\section*{Cumulants, the ratio method, and three distances in EXAFS}

\subsection*{1. Premises and conventions}

One shell of $N$ equivalent neighbours surrounds the absorbing atom. The premises are:

\begin{itemize}
\item Single scattering. The backscattering factor and the phase shifts depend on the photoelectron wavenumber $k$ and not on the distance $r$.
\item The atoms stand still during the flight of one photoelectron. The measured signal is the average over instantaneous distances, whose normalised density is $\rho(r)$.
\item The signal of a pair at distance $r$ carries the factor $e^{-2r/\lambda}/r^2$. This defines the length $\lambda$, taken as independent of $k$ in the range used.
\item $\rho$ vanishes outside a finite interval $r_1<r<r_2$ with $r_1>0$.
\end{itemize}

The signal of the shell is then
\begin{equation}
\chi(k)=\mathrm{Im}\left[N F(k)\int P(r)\,e^{2ikr}\,dr\right],\qquad
P(r)=\rho(r)\,\frac{e^{-2r/\lambda}}{r^{2}} .
\label{chi}
\end{equation}
The complex factor $F(k)$ collects the backscattering amplitude, the phase shifts, the many-body reduction factor and $1/k$. The function $\rho$ is the \emph{real} distribution and $P$ the \emph{effective} one. Averages over $\rho$ are written $\langle\cdot\rangle$. Averages over $P$, divided by $\int P\,dr$, are written $\langle\cdot\rangle_P$. Logarithms of $P$ refer to one fixed unit of length, which cancels in every difference below.

\subsection*{2. Cumulant expansion}

Put $s=2ik$ and define
\begin{equation}
M(s)=\int P(r)\,e^{sr}\,dr .
\end{equation}
Since $P$ is bounded in range, $M$ is analytic for every complex $s$. Since $P\ge 0$ and $\rho$ is normalised, $M(0)>0$. Hence $\ln M$ is analytic in the disc around $s=0$ that reaches to the nearest zero of $M$. In that disc
\begin{equation}
\ln\int P(r)\,e^{2ikr}\,dr=\sum_{n=0}^{\infty}\frac{(2ik)^n}{n!}\,C_n .
\label{cum}
\end{equation}
This defines the cumulants $C_n$ of the effective distribution, with $C_0=\ln\int P\,dr$.

To find the next four, let $m=\langle r\rangle_P$ and $\mu_n=\langle (r-m)^n\rangle_P$. Then $\mu_1=0$ and
\begin{equation}
M(s)=e^{C_0+sm}\left[1+\frac{s^2\mu_2}{2}+\frac{s^3\mu_3}{6}+\frac{s^4\mu_4}{24}+O(s^5)\right].
\end{equation}
With $\ln(1+z)=z-z^2/2+\dots$, the square of $s^2\mu_2/2$ contributes $-s^4\mu_2^2/8$, so
\begin{equation}
\ln M=C_0+sm+\frac{s^2\mu_2}{2}+\frac{s^3\mu_3}{6}+\frac{s^4}{24}\left(\mu_4-3\mu_2^2\right)+O(s^5).
\end{equation}
Comparison with (\ref{cum}) gives
\begin{equation}
C_1=\langle r\rangle_P,\quad C_2=\mu_2,\quad C_3=\mu_3,\quad C_4=\mu_4-3\mu_2^2 .
\label{cn}
\end{equation}

All $C_n$ are real. Even powers of $2ik$ are real and odd powers are imaginary:
\begin{equation}
(2ik)^2=-4k^2,\quad (2ik)^3=-8ik^3,\quad (2ik)^4=16k^4 .
\end{equation}
Write the integral as $A(k)\,e^{i\Phi(k)}$. Division by $n!$ yields, through fourth order,
\begin{align}
\Phi(k)&=2kC_1-\frac{4}{3}k^3C_3 ,\label{phase}\\
\ln A(k)&=C_0-2k^2C_2+\frac{2}{3}k^4C_4 .\label{amp}
\end{align}
Odd cumulants set the phase and even cumulants the amplitude.

\subsection*{3. Ratio method}

Take two spectra of the same atom pair, a reference (index c) and a sample (index w). Further premises:

\begin{itemize}
\item $F(k)$ and $\lambda$ are the same in both.
\item The shell has been isolated, and its total amplitude and total phase have been separated.
\item Both spectra use the same zero of energy for $k$.
\item Cumulants beyond the fourth do not differ between the two states.
\end{itemize}

Let $\Delta$ denote sample minus reference. The phase of $F$ cancels in the phase difference, and the modulus of $F$ cancels in the amplitude ratio. From (\ref{phase}) and (\ref{amp}),
\begin{align}
\frac{\Delta\Phi(k)}{2k}&=\Delta C_1-\frac{2}{3}k^2\,\Delta C_3 ,\label{rphase}\\
\ell(k)\equiv\ln\frac{N_wA_w(k)}{N_cA_c(k)}&=\ln\frac{N_w}{N_c}+\Delta C_0-2k^2\Delta C_2+\frac23k^4\Delta C_4 .\label{ramp}
\end{align}
The branch of $\Delta\Phi$ is the one that tends to zero as $k\to0$.

Plotted against $k^2$, (\ref{rphase}) is a straight line with intercept $\Delta C_1$ and slope $-\frac23\Delta C_3$. Two wavenumbers fix it. Let $y_j=\Delta\Phi(k_j)/(2k_j)$. Subtraction of $y_2$ from $y_1$ isolates $\Delta C_3$, and the combination $k_2^2y_1-k_1^2y_2$ removes it:
\begin{equation}
\Delta C_3=\frac{3}{2}\,\frac{y_1-y_2}{k_2^2-k_1^2},\qquad
\Delta C_1=\frac{k_2^2y_1-k_1^2y_2}{k_2^2-k_1^2}.
\label{two}
\end{equation}
If also $\Delta C_4=0$, subtraction of (\ref{ramp}) at the two wavenumbers removes the constant terms:
\begin{equation}
\Delta C_2=\frac{\ell(k_1)-\ell(k_2)}{2\,(k_2^2-k_1^2)} .
\label{twoamp}
\end{equation}

\subsection*{4. From the effective distance to the real mean distance}

The phase gives $C_1$, the mean of $P$. The mean bond length is $\langle r\rangle$, the mean of $\rho$. To connect them, invert the weight:
\begin{equation}
\rho(r)=g(r)\,P(r),\qquad g(r)=r^2e^{2r/\lambda}.
\end{equation}
Let $x=r-C_1$. Since $\int gP\,dr=1$, and since a common factor in $P$ cancels in a quotient,
\begin{equation}
\langle r\rangle-C_1=\frac{\langle x\,g\rangle_P}{\langle g\rangle_P}.
\label{quot}
\end{equation}

Now let the displacements be small. Scale all of them with one parameter $\varepsilon$, at fixed shape of their bounded distribution. Then $\langle x^n\rangle_P=O(\varepsilon^n)$. Expand about $C_1$:
\begin{equation}
g(r)=g(C_1)\left[1+\frac{g'(C_1)}{g(C_1)}\,x+O(x^2)\right].
\end{equation}
Because $\langle x\rangle_P=0$, the numerator of (\ref{quot}) is $g'(C_1)\,C_2+O(\varepsilon^3)$ and the denominator is $g(C_1)\,[1+O(\varepsilon^2)]$. The logarithmic derivative is
\begin{equation}
\frac{g'(C_1)}{g(C_1)}=\frac{2}{C_1}+\frac{2}{\lambda}=\frac{2}{C_1}\left(1+\frac{C_1}{\lambda}\right).
\end{equation}
Therefore
\begin{equation}
C_1=\langle r\rangle-\frac{2C_2}{C_1}\left(1+\frac{C_1}{\lambda}\right)+O(\varepsilon^3).
\label{real}
\end{equation}
The weight $e^{-2r/\lambda}/r^2$ favours short distances, which is the origin of the minus sign.

The same inversion gives $C_0$. From $1=\int gP\,dr=e^{C_0}\langle g\rangle_P$,
\begin{equation}
C_0=-\ln\langle g\rangle_P=-2\ln C_1-\frac{2C_1}{\lambda}+O(\varepsilon^2).
\label{czero}
\end{equation}

\subsection*{5. From the real mean distance to the crystallographic distance}

Let $\mathbf R$ join the mean positions of the two atoms, with length $R=R_{\rm cryst}$. This is the distance computed from lattice constants and mean atomic coordinates. Let $\Delta\mathbf u$ be the relative displacement, with $\langle\Delta\mathbf u\rangle=0$. Split it into $\Delta u_\parallel$ along $\mathbf R$ and a two-component part of length $\Delta u_\perp$ across it. Then
\begin{equation}
r=\sqrt{(R+\Delta u_\parallel)^2+\Delta u_\perp^2}
=R+\Delta u_\parallel+\frac{\Delta u_\perp^2}{2R}+O(\varepsilon^3).
\label{geom}
\end{equation}
The second form follows from $\sqrt{b^2+q}=b+q/(2b)+O(q^2)$ with $b=R+\Delta u_\parallel$ and $q=\Delta u_\perp^2$. Replacing $1/b$ by $1/R$ changes the result at third order. The linear term averages to zero:
\begin{equation}
\langle r\rangle=R_{\rm cryst}+\frac{\langle\Delta u_\perp^2\rangle}{2R_{\rm cryst}}+O(\varepsilon^3).
\label{perp}
\end{equation}
Here $\langle\Delta u_\perp^2\rangle$ is the sum over both transverse components.

The sign of the correction does not depend on the expansion. A vector is at least as long as its projection, so $r\ge R+\Delta u_\parallel$ when $R+\Delta u_\parallel>0$, and also when it is not, since $r\ge0$. Averaging gives $\langle r\rangle\ge R_{\rm cryst}$.

By (\ref{geom}), $r-\langle r\rangle=\Delta u_\parallel+O(\varepsilon^2)$, so the variance of $\rho$ is $\langle\Delta u_\parallel^2\rangle+O(\varepsilon^3)$. The weight $1/g$ that turns $\rho$ into $P$ is a constant times $1+O(\varepsilon)$ over the range of $r$. It alters the variance at third order, hence
\begin{equation}
C_2=\langle\Delta u_\parallel^2\rangle+O(\varepsilon^3).
\label{par}
\end{equation}

\subsection*{6. The three distances together}

By (\ref{real}) and (\ref{perp}), $C_1-R=O(\varepsilon^2)$. In a term that already contains $C_2$, replacing $C_1$ by $R$ is therefore a fourth-order change. Writing $R$ for $R_{\rm cryst}$,
\begin{equation}
C_1=R+\frac{\langle\Delta u_\perp^2\rangle}{2R}-2C_2\left(\frac1R+\frac1\lambda\right)+O(\varepsilon^3).
\label{all}
\end{equation}
The two corrections have opposite signs. Transverse motion lengthens the mean bond, while the spread along the bond lowers the effective distance.

Isotropic relative motion has $\langle\Delta u_\perp^2\rangle=2\langle\Delta u_\parallel^2\rangle$. With (\ref{par}), equation (\ref{all}) becomes
\begin{equation}
C_1=R-\frac{C_2}{R}-\frac{2C_2}{\lambda}+O(\varepsilon^3),
\end{equation}
so to this order the effective distance is shorter than the crystallographic one, although the real mean distance is longer.

Now compare two states of one crystal, and let the lattice change $\Delta R$ itself be of order $\varepsilon^2$. Variations of $1/R$ in the corrections are then of fourth order, and
\begin{align}
\Delta\langle r\rangle&=\Delta C_1+2\,\Delta C_2\left(\frac1R+\frac1\lambda\right),\label{dreal}\\
\Delta\langle\Delta u_\perp^2\rangle&=2R\left(\Delta\langle r\rangle-\Delta R\right),\label{dperp}
\end{align}
up to terms of third order in (\ref{dreal}) and in $\Delta\langle\Delta u_\perp^2\rangle/(2R)$. By (\ref{dperp}), a contracting lattice, $\Delta R<0$, goes with a lengthening mean bond when
\begin{equation}
\Delta\langle\Delta u_\perp^2\rangle>2R\,|\Delta R| .
\label{crit}
\end{equation}
Negative lattice expansion and positive bond expansion are thus compatible. The growth of the transverse motion makes up the difference.

\subsection*{7. Numerical illustration: CuCl with a contracting lattice}

\paragraph{Model and readings.} Zinc blende CuCl has the compiled lattice constant $a=$ 5.4202 \AA\ (room temperature, listed by arXiv:1206.3780). The model adopts this value for its cold state, which is an assumption. The nearest-neighbour vector is $(a/4)(1,1,1)$, so $R=\sqrt3\,a/4=$ 2.347 \AA.

Low-temperature negative expansion enters as a premise: on warming from the cold to a less cold state, $a$ changes by an assumed −0.001 \AA. Further assumptions are $\lambda=$ 8 \AA\ and $\Delta C_n=0$ for $n\ge4$. The made-up readings of the ratio method, warm against cold, are

\begin{center}
\begin{tabular}{ccc}
$k$ (\AA$^{-1}$) & $\Delta\Phi$ (rad) & $\ell$ \\
\hline
6 & −0.014 & −0.18 \\
12 & −0.064 & −0.72
\end{tabular}
\end{center}

Both wavenumbers are assumed to lie within the disc of convergence of (\ref{cum}).

\paragraph{Step 1: cumulants.} Equations (\ref{two}) and (\ref{twoamp}) give
\begin{itemize}
\item $\Delta C_1=$ −0.0667 pm,
\item $\Delta C_2=$ 25.0 pm$^2$,
\item $\Delta C_3=$ 20.8 pm$^3$.
\end{itemize}
The effective distance shrinks.

\paragraph{Step 2: real mean distance.} The correction in (\ref{dreal}) is 0.276 pm, so $\Delta\langle r\rangle=$ 0.209 pm. The mean bond of the model grows, opposite in sign to the uncorrected reading $\Delta C_1$.

\paragraph{Step 3: transverse motion.} The lattice gives $\Delta R=\sqrt3\,\Delta a/4=$ −0.0433 pm. Equation (\ref{dperp}) then yields $\Delta\langle\Delta u_\perp^2\rangle=$ 118 pm$^2$. Per transverse component, this is 2.37 times the increase $\Delta C_2$ along the bond. The added relative motion is stronger across the bond than along it.

\paragraph{Step 4: check by integration.} Let the relative displacement be Gaussian, with equal independent transverse components. Write $v=\langle\Delta u_\parallel^2\rangle$ and $p=\langle\Delta u_\perp^2\rangle$. The transverse density is proportional to $e^{-\Delta u_\perp^2/p}\,\Delta u_\perp\,d\Delta u_\perp$, so $t=\Delta u_\perp^2/p$ has density $e^{-t}$. With $\Delta u_\parallel=\sqrt v\,\xi$,
\begin{equation}
C_1=\frac{\iint r\,w\,d\xi\,dt}{\iint w\,d\xi\,dt},\quad
w=\frac{e^{-\xi^2/2-t-2r/\lambda}}{r^2},\quad
r=\sqrt{(R+\sqrt v\,\xi)^2+pt}.
\end{equation}
The integrals are cut off at $|\xi|=$ 8 and $t=$ 40, which keeps the range of $r$ finite and away from zero; $v$ and $p$ denote the values before this cut. Assumed cold values are $v=$ 0.0035 \AA$^2$ and $p=$ 0.012 \AA$^2$. The warm state adds $\Delta C_2$ to $v$, the result of step 3 to $p$, and $\Delta R$ to $R$.

Integration gives $\Delta C_1=$ −0.0677 pm, which agrees with step 1 to within one twentieth. This tests the chain from $R$ to $C_1$; the reading of $\Delta C_3$ does not enter it.

\paragraph{Result.} On warming, the model has $\Delta R_{\rm cryst}=$ −0.0433 pm, $\Delta C_1=$ −0.0667 pm and $\Delta\langle r\rangle=$ 0.209 pm: the lattice and the effective distance contract while the mean bond lengthens.

The changes of the mean bond, the effective distance and the crystallographic distance are compared in the figure as the growth of the transverse motion varies, by (\ref{dreal}) and (\ref{dperp}) with $R$, $\lambda$, $\Delta R=$ −0.0433 pm and $\Delta C_2=$ 25.0 pm$^2$ held fixed. The mean bond lengthens once $\Delta\langle\Delta u_\perp^2\rangle$ exceeds 20.3 pm$^2$, the bound (\ref{crit}), but the effective distance does so only above 150 pm$^2$. The value from step 3 lies between the two, where $\Delta C_1$ and $\Delta\langle r\rangle$ have opposite signs.

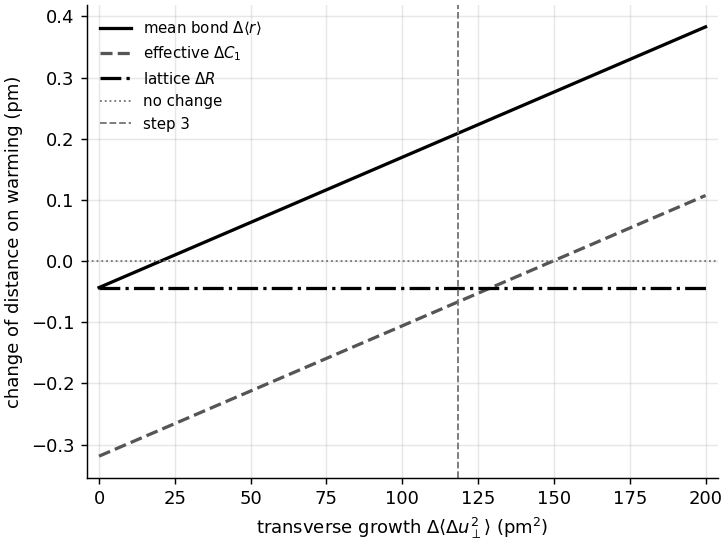

